**Student:** The alkali tune-out point lies between the D lines. Why should detunings there be large against hyperfine structure?

**Lecturer:** First see where that assumption enters. Take one electron on an s–p transition with frequency $\omega_0$, decay rate $\Gamma$ and fine-structure splitting $\Delta_{fs}\ll\omega_0$. Use second-order perturbation theory and the rotating-wave approximation, with detunings large against $\Gamma$ and light shifts small against the ground hyperfine splitting. Angular momenta are in units of $\hbar$, and level energies are angular frequencies measured from the ground centroid. Light of frequency $\omega$ and intensity $\mathcal I$ gives the potential

$$U=3\langle P;Fm_F|G|P;Fm_F\rangle K,\qquad G=(\omega+E_F-H_p)^{-1},\qquad K=\frac{\pi c^2\Gamma\mathcal I}{2\omega_0^3}.$$

Here $E_F$ is the ground hyperfine energy, $H_p$ the p-level Hamiltonian, and $P=0,\pm1$ the $L_z$ of the orbital that the polarisation selects. For circular light, $z$ lies along the beam.

The assumption deletes $E_F$ and the hyperfine part $V$ of $H_p$. Put $\Delta_1=\omega-\omega_{D1}$, $\Delta_2=\Delta_1-\Delta_{fs}$ and $X=\mathbf L\cdot\mathbf S$, whose eigenvalues are $1/2$ (D2) and $-1$ (D1). Then $G$ becomes

$$G_0=\frac{2+2X}{3\Delta_2}+\frac{1-2X}{3\Delta_1},$$

and, with $g_Fm_F=2\langle S_z\rangle$,

$$U=K\left[\frac{2+Pg_Fm_F}{\Delta_2}+\frac{1-Pg_Fm_F}{\Delta_1}\right].$$

The scalar part, the average over $m_F$, vanishes at $\Delta_1=\Delta_{fs}/3$. There $G_0=-3X/\Delta_{fs}$, leaving the fictitious-field term $-9KPg_Fm_F/(2\Delta_{fs})$.

**Student:** Then restore $E_F$.

**Lecturer:** A ground coupling $A\,\mathbf I\cdot\mathbf S$ to the nuclear spin gives $E_F=\tfrac A2[F(F+1)-I(I+1)-\tfrac34]$. It adds to both detunings, so the zero moves to

$$\boxed{\Delta_1=\Delta_{fs}/3-E_F.}$$

**Student:** You still dropped $V$. That enters at first order too.

**Lecturer:** It adds $G_0VG_0$. Give the p electron orbital and dipolar couplings with one radial constant $|a|\ll\Delta_{fs}$, and no contact or quadrupole term. Within the p level, $V=a\,\mathbf I\cdot\mathbf N$ with

$$\mathbf N=\mathbf L+3(\mathbf S\cdot\hat{\mathbf r})\hat{\mathbf r}-\mathbf S=\mathbf L+\tfrac45\mathbf S-\tfrac35\{\mathbf L,X\}.$$

By rotational invariance the scalar part is independent of polarisation, so it is $K\langle\mathrm{Tr}_L G\rangle$, with the trace over the three orbitals. At the shifted zero, $G_0\propto X$ again. The identities $\mathrm{Tr}\,L_iL_j=2\delta_{ij}$, $\mathrm{Tr}\,L_iL_jL_k=i\epsilon_{ijk}$ and $X^2=(1-X)/2$ give

$$\mathrm{Tr}_L\,X\mathbf LX=\mathbf S,\qquad \mathrm{Tr}_L\,X\mathbf SX=-\tfrac12\mathbf S,\qquad \mathrm{Tr}_L\,X\{\mathbf L,X\}X=\mathbf S.$$

Hence $\mathrm{Tr}_L\,X\mathbf NX=(1-\tfrac25-\tfrac35)\mathbf S=0$. At first order, $V$ leaves the zero of the $m_F$ average in place.

**Student:** Does the remaining shift matter?

**Lecturer:** For D2 and D1 strengths in the ratio $\rho:1$, the hyperfine-free zero gives $\rho=-\Delta_2/\Delta_1$. Applied to the shifted zero, that rule returns

$$\rho_{\rm app}=\frac{2\Delta_{fs}+3E_F}{\Delta_{fs}-3E_F}\approx2+\frac{9E_F}{\Delta_{fs}}.$$

Take a model of lithium-7 with assumed values $I=3/2$, $\Delta_{fs}/2\pi$ = 10 GHz and $A/2\pi$ = 400 MHz. Its uncorrected zero lies at $\Delta_1/2\pi$ = 3.33 GHz, and its strength ratio is 2.

| $F$ | $E_F/2\pi$ (MHz) | Zero, $\Delta_1/2\pi$ (GHz) | Change (%) | $\rho_{\rm app}$ |
|---|---|---|---|---|
| 1 | −500 | 3.83 | 15.0 | 1.61 |
| 2 | 300 | 3.03 | -9.0 | 2.30 |

**Student:** And if I tune to the uncorrected point anyway?

**Lecturer:** To first order a scalar shift $-27KE_F/(2\Delta_{fs}^2)$ survives. For $F=m_F=2$ and $P=1$ it is a fraction $3E_F/\Delta_{fs}$ of the fictitious-field term, 9.0% in this model. Retuning removes it for one hyperfine level at a time, because the two zeros are 800 MHz apart.

The scalar part of $U$, in units of $K/\Delta_{fs}$, is plotted against $\Delta_1$ for both ground levels and without hyperfine structure, for $\Delta_{fs}/2\pi$ = 10 GHz and $A/2\pi$ = 400 MHz, with $V$ left out. Restoring $E_F$ slides the curve along the detuning axis by $-E_F$, so it crosses zero at 3.83 GHz for $F=1$ and at 3.03 GHz for $F=2$. At the uncorrected point between them, the two levels have scalar shifts of opposite sign.

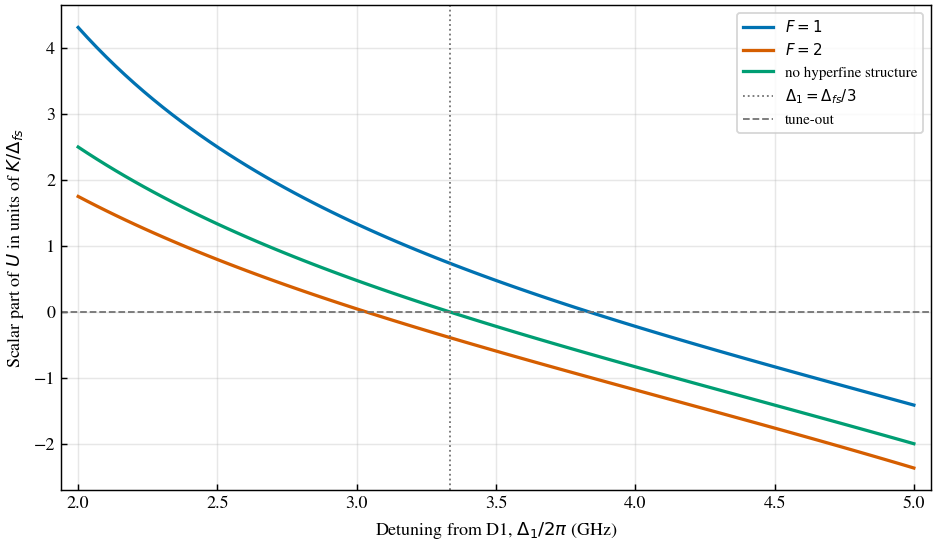

